\section*{Series permittivity of a laminate with mixed interfaces}

A laminate repeats a layer of oxide A of nominal thickness $d_A$ and a layer of oxide B of nominal thickness $d_B$. Mixing turns each boundary between A and B into a layer of thickness $w$ and permittivity $\varepsilon_I$. This layer takes $w/2$ from either neighbour, and the total thickness stays the same. For a field normal to the layers,
\begin{equation}
\frac{d_A+d_B}{\varepsilon_{\mathrm{eff}}}=\frac{d_A}{\varepsilon_A}+\frac{d_B}{\varepsilon_B}+wK,\qquad
K=\frac{2}{\varepsilon_I}-\frac{1}{\varepsilon_A}-\frac{1}{\varepsilon_B}.
\label{main}
\end{equation}
At fixed layer fractions, $1/\varepsilon_{\mathrm{eff}}$ is linear in the inverse period $1/\Lambda$, where $\Lambda=d_A+d_B$. All permittivities are static, relative and positive, and $z$ is the layer normal.

\subsection*{Comment 1, at ``a field normal to the layers''}

\textbf{Problem.} A dielectric fills the space between two plane electrodes at $z=0$ and $z=L$, which extend without edges. Its response is linear and local, it holds no free charge, and its permittivity tensor $\varepsilon_{ij}(z)$ depends on $z$ alone. Which tensor component sets the capacitance, and how do the layers combine?

\textbf{Solution.} The fields depend on $z$ alone. From $\nabla\times\mathbf E=0$ it follows that $dE_x/dz=dE_y/dz=0$. Both components vanish at the electrodes, which are equipotentials, so they vanish everywhere. What remains is
\begin{equation}
D_z=\varepsilon_0\,\varepsilon_{zz}(z)\,E_z(z),
\end{equation}
whatever the off-diagonal components are. From $\nabla\cdot\mathbf D=0$ it follows that $D_z$ is constant. The voltage is then
\begin{equation}
V=\int_0^L E_z\,dz=\frac{D_z}{\varepsilon_0}\int_0^L\frac{dz}{\varepsilon_{zz}(z)} .
\end{equation}
The effective permittivity is that of a uniform isotropic film of the same thickness and capacitance, for which $D_z=\varepsilon_0\varepsilon_{\mathrm{eff}}V/L$. Hence
\begin{equation}
\frac{L}{\varepsilon_{\mathrm{eff}}}=\int_0^L\frac{dz}{\varepsilon_{zz}(z)} .
\label{series}
\end{equation}
Reciprocals add from layer to layer, but inside a layer the tensor component itself enters. For a uniaxial crystal whose axis is tilted by $\theta$ from the normal,
\begin{equation}
\varepsilon_{zz}=\varepsilon_\parallel\cos^2\theta+\varepsilon_\perp\sin^2\theta .
\end{equation}
Below, $\varepsilon_A$, $\varepsilon_B$ and $\varepsilon_I$ stand for the $zz$ components.

\subsection*{Comment 2, at ``takes $w/2$ from either neighbour''}

\textbf{Problem.} Each boundary removes $w/2$ from a layer. Why does equation \eqref{main} carry $w/\varepsilon_A$ and not $w/(2\varepsilon_A)$? What does $\varepsilon_I$ mean if the mixed layer is not uniform?

\textbf{Solution.} In the repeating laminate, every layer has two boundaries. It therefore loses $w/2$ twice, and the period consists of
\begin{equation}
(d_A-w)\ \text{of A},\qquad (d_B-w)\ \text{of B},\qquad 2w\ \text{of mixed oxide}.
\end{equation}
These add up to $d_A+d_B$. Equation \eqref{series} gives
\begin{equation}
\frac{d_A+d_B}{\varepsilon_{\mathrm{eff}}}=\frac{d_A-w}{\varepsilon_A}+\frac{d_B-w}{\varepsilon_B}+\frac{2w}{\varepsilon_I},
\end{equation}
and collecting the terms in $w$ gives equation \eqref{main}. The count requires $w\le d_A$ and $w\le d_B$, so that the mixed layers do not overlap.

A limiting case checks the factors. If $\varepsilon_I=\varepsilon_A$, the mixed oxide counts as A, and the period holds $d_A+w$ of A and $d_B-w$ of B. The change against sharp boundaries is $w(1/\varepsilon_A-1/\varepsilon_B)$, which is $wK$ at $\varepsilon_I=\varepsilon_A$.

If the permittivity varies across the mixed layer, equation \eqref{series} still holds, and $\varepsilon_I$ is defined by the mean reciprocal,
\begin{equation}
\frac{1}{\varepsilon_I}=\frac{1}{w}\int_0^w\frac{dz}{\varepsilon(z)} .
\label{meanrec}
\end{equation}

\subsection*{Comment 3, at the sign of $K$}

\textbf{Problem.} When does mixing raise the effective permittivity? Decide the case of a permittivity that runs linearly from $\varepsilon_A$ to $\varepsilon_B\neq\varepsilon_A$ across the mixed layer.

\textbf{Solution.} Mixing raises $\varepsilon_{\mathrm{eff}}$ if $K<0$, which means
\begin{equation}
\varepsilon_I>\varepsilon_H,\qquad \varepsilon_H=\frac{2\varepsilon_A\varepsilon_B}{\varepsilon_A+\varepsilon_B}.
\end{equation}
The threshold is the harmonic mean. For the linear profile, equation \eqref{meanrec} gives
\begin{equation}
\frac{1}{\varepsilon_I}=\int_0^1\frac{du}{\varepsilon_A+(\varepsilon_B-\varepsilon_A)u}
=\frac{\ln(\varepsilon_B/\varepsilon_A)}{\varepsilon_B-\varepsilon_A}.
\label{logmean}
\end{equation}
Exchanging A and B leaves $K$ unchanged, so $r=\varepsilon_B/\varepsilon_A>1$ may be taken. Then
\begin{equation}
K=-\frac{h(r)}{\varepsilon_A(r-1)},\qquad h(r)=r-\frac1r-2\ln r .
\end{equation}
Here $h(1)=0$ and $h'(r)=(1-1/r)^2>0$ for $r>1$. Hence $h(r)>0$ and $K<0$: linear grading raises $\varepsilon_{\mathrm{eff}}$ for every pair of unequal permittivities.

The shape of the profile matters. If the reciprocal $1/\varepsilon(z)$ runs linearly instead, its mean is $(1/\varepsilon_A+1/\varepsilon_B)/2$ and $K=0$. The capacitance then equals that of sharp boundaries, whatever the value of $w$ within the range of Comment 2.

\subsection*{Comment 4, at ``linear in the inverse period''}

\textbf{Problem.} One period of the recipe has $m n_A$ cycles of A and $m n_B$ cycles of B, with constant growth per cycle $g_A$ and $g_B$. The integer $m$ scales the period. Show the linearity, and find what changes in a stack of $N$ periods that starts with a full A layer, ends with a full B layer and does not mix with its electrodes.

\textbf{Solution.} The thicknesses are $d_A=m n_A g_A$ and $d_B=m n_B g_B$. The fractions $f_A=d_A/\Lambda$ and $f_B=d_B/\Lambda$ do not depend on $m$. Dividing equation \eqref{main} by $\Lambda$ gives
\begin{equation}
\frac{1}{\varepsilon_{\mathrm{eff}}}=\frac{f_A}{\varepsilon_A}+\frac{f_B}{\varepsilon_B}+\frac{wK}{\Lambda}.
\label{linear}
\end{equation}
This is a straight line in $1/\Lambda$ if $w$ and the three permittivities do not depend on $\Lambda$, and if $w\le f_A\Lambda$ and $w\le f_B\Lambda$.

The line belongs to $1/\varepsilon_{\mathrm{eff}}$. With $x=1/\Lambda$ and $s=wK$, the permittivity itself obeys
\begin{equation}
\frac{d^2\varepsilon_{\mathrm{eff}}}{dx^2}=2s^2\varepsilon_{\mathrm{eff}}^3 ,
\end{equation}
so its plot against $1/\Lambda$ is curved upwards whenever $s\neq0$.

Equation \eqref{linear} counts two boundaries per period. A stack of $N$ periods that begins and ends with half an A layer has $2N$ boundaries and obeys it. The stack of the problem has $2N-1$. Each boundary contributes $w/\varepsilon_I-w/(2\varepsilon_A)-w/(2\varepsilon_B)=wK/2$. With total thickness $D=N\Lambda$,
\begin{equation}
\frac{1}{\varepsilon_{\mathrm{eff}}}=\frac{f_A}{\varepsilon_A}+\frac{f_B}{\varepsilon_B}+wK\left(\frac{1}{\Lambda}-\frac{1}{2D}\right).
\label{finite}
\end{equation}
In a series of stacks with equal $D$, the slope is still $wK$, and the missing boundary shifts the intercept alone. In a series with equal $N$, $1/D=1/(N\Lambda)$, and the slope becomes $wK\,[1-1/(2N)]$.

\subsection*{Comment 5, at ``$w$'' and ``$\varepsilon_I$'' as separate symbols}

\textbf{Problem.} A series with equal $D$ gives the slope $s\neq0$ of $1/\varepsilon_{\mathrm{eff}}$ against $1/\Lambda$. The permittivities $\varepsilon_A<\varepsilon_B$ are known, and $\varepsilon_A\le\varepsilon_I\le\varepsilon_B$. What follows for $w$? Can a delayed start of growth produce a slope without any mixing?

\textbf{Solution.} The slope fixes the product $wK$. Every pair $(w,\varepsilon_I)$ with the same product gives the same line, so the slope alone does not separate the two quantities. The limits on $\varepsilon_I$ give
\begin{equation}
|K|\le\frac{1}{\varepsilon_A}-\frac{1}{\varepsilon_B},
\qquad\text{hence}\qquad
w\ge w_{\min}=\frac{|s|}{1/\varepsilon_A-1/\varepsilon_B}.
\label{bound}
\end{equation}
From above, $w$ is limited by the thinnest nominal layer of the series. For each $w$ between these limits that keeps $\varepsilon_I$ in its range, the partner is
\begin{equation}
\varepsilon_I(w)=\frac{2}{1/\varepsilon_A+1/\varepsilon_B+s/w}.
\label{partner}
\end{equation}

For the second question, let the boundaries be sharp, and let a delay cost each A layer the thickness $q_A$ and each B layer the thickness $q_B$:
\begin{equation}
d_A=m p_A-q_A,\qquad d_B=m p_B-q_B,\qquad p_A=n_Ag_A,\quad p_B=n_Bg_B .
\end{equation}
The true period is $\Lambda=m(p_A+p_B)-q_A-q_B$. Eliminating $m$ gives
\begin{equation}
\frac{d_A}{\Lambda}=\frac{p_A}{p_A+p_B}+\frac{1}{\Lambda}\,\frac{p_Aq_B-p_Bq_A}{p_A+p_B},
\end{equation}
and $d_B/\Lambda=1-d_A/\Lambda$. The series rule then yields a straight line in $1/\Lambda$ with slope
\begin{equation}
s_{\mathrm{delay}}=\frac{p_Aq_B-p_Bq_A}{p_A+p_B}\left(\frac{1}{\varepsilon_A}-\frac{1}{\varepsilon_B}\right).
\end{equation}
A delay therefore imitates mixing unless $q_A/p_A=q_B/p_B$. The bound \eqref{bound} applies to a slope from which this part is absent or has been subtracted.

\subsection*{Comment 6, at the use for an Al$_2$O$_3$--TiO$_2$ capacitor}

\textbf{Problem.} A model capacitor has Al$_2$O$_3$ as A and TiO$_2$ as B. Its layers are taken as corundum and rutile with the $c$ axis along the normal and with bulk permittivities. The recipe has $n_A=10$ and $n_B=20$. Assumed parameters are $g_A=0.1$ nm and $g_B=0.05$ nm per cycle without delay, a mixed thickness $w=0.5$ nm, and a linear permittivity profile across each mixed layer. The stacks have $mN=12$, start with A and end with B, and do not mix with the electrodes. Find $\varepsilon_{\mathrm{eff}}$ for $m=6,3,2,1$, and state what the slope alone would reveal about the mixed layers.

\textbf{Solution.} By Comment 1, the component parallel to $c$ enters. The compiled static values are $\varepsilon_A=11.614$ (Stokey 2021) and $\varepsilon_B=170$ (Crystal data cards), both without a stated temperature.

For $m=1$ the nominal layers are $d_A=1$ nm and $d_B=1$ nm. Both exceed $w$, so the mixed layers do not overlap in any of the four stacks. The total thickness is $D=24$ nm in each case.

Equation \eqref{logmean} gives $\varepsilon_I=59.0$. This lies above the harmonic mean $\varepsilon_H=21.7$, so mixing raises the capacitance. The coefficient is $K=-0.0581$, and the slope is $wK=-0.0290$ nm. With sharp boundaries, all four stacks would have $\varepsilon_{\mathrm{eff}}=21.7$. Equation \eqref{finite} gives the values with mixing. The last column is $D/\varepsilon_{\mathrm{eff}}$, the thickness of a vacuum gap with the same capacitance per area.

\begin{center}
\begin{tabular}{ccccc}
$m$ & $N$ & $\Lambda$ (nm) & $\varepsilon_{\mathrm{eff}}$ & $D/\varepsilon_{\mathrm{eff}}$ (nm)\\
\hline
6 & 2 & 12 & 22.6 & 1.06\\
3 & 4 & 6 & 23.9 & 1.00\\
2 & 6 & 4 & 25.4 & 0.944\\
1 & 12 & 2 & 31.2 & 0.770
\end{tabular}
\end{center}

All four stacks contain the same number of cycles of each oxide. Dividing them more finely, from $m=6$ to $m=1$, multiplies the capacitance by 1.38.

Now let the table be the sole evidence, together with $\varepsilon_A$, $\varepsilon_B$, the limits $\varepsilon_A\le\varepsilon_I\le\varepsilon_B$ and the absence of delay. The first and last rows return the slope
\begin{equation}
s=\frac{1/\varepsilon_{\mathrm{eff}}(m{=}1)-1/\varepsilon_{\mathrm{eff}}(m{=}6)}{1/\Lambda(m{=}1)-1/\Lambda(m{=}6)} ,
\end{equation}
which is $-0.0290$ nm. Equation \eqref{bound} then requires $w\ge 0.362$ nm, and the thinnest nominal layer requires $w\le 1$ nm. Along this interval, equation \eqref{partner} lets $\varepsilon_I$ fall from 170 at the lower end to 31.8 at the upper end. Every pair on this curve reproduces the whole table. The assumed $w$ with its linear profile is one point on it, and a separate determination of $w$ or of $\varepsilon_I$ would select the point.

The permittivity $\varepsilon_I$ of the mixed layer is plotted against its thickness $w$ from equation \eqref{partner}, with the slope fixed at $s=-0.0290$ nm and with $\varepsilon_A=11.614$ and $\varepsilon_B=170$. It falls steeply near the lower limit of $w$ and more slowly towards the upper one. The lines for the assumed $w=0.5$ nm and for the linear profile, $\varepsilon_I=59.0$, cross on the curve.

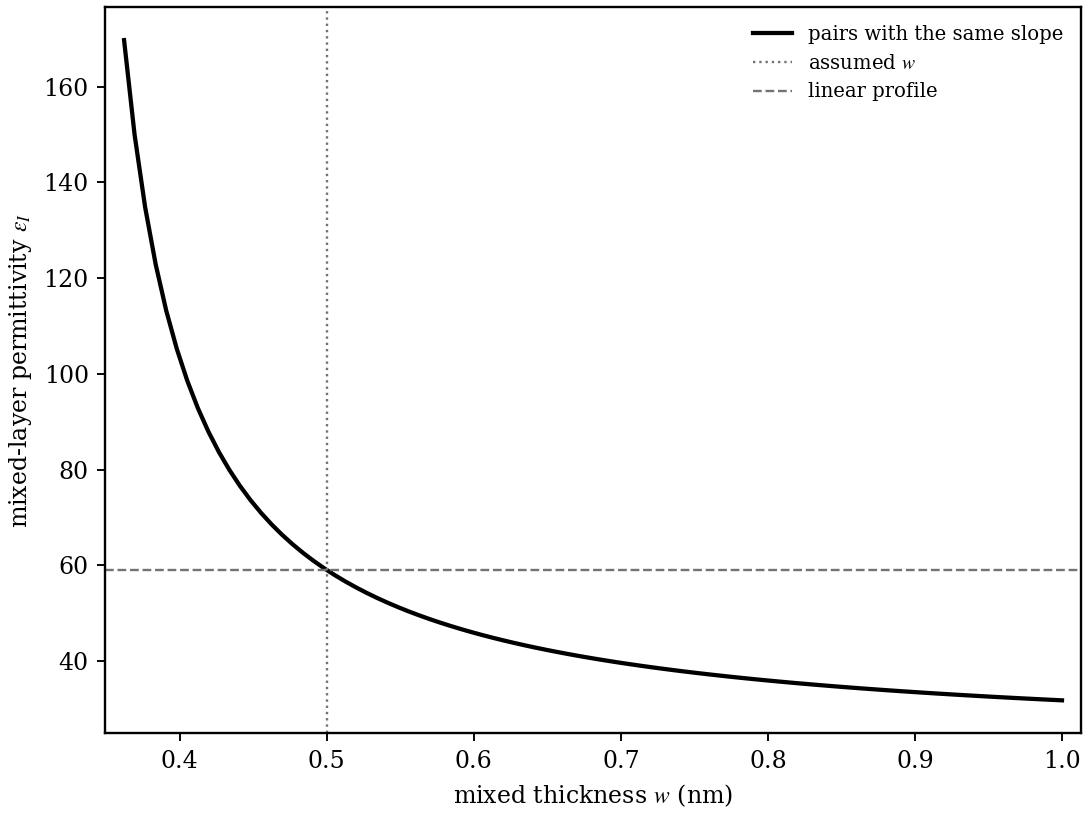

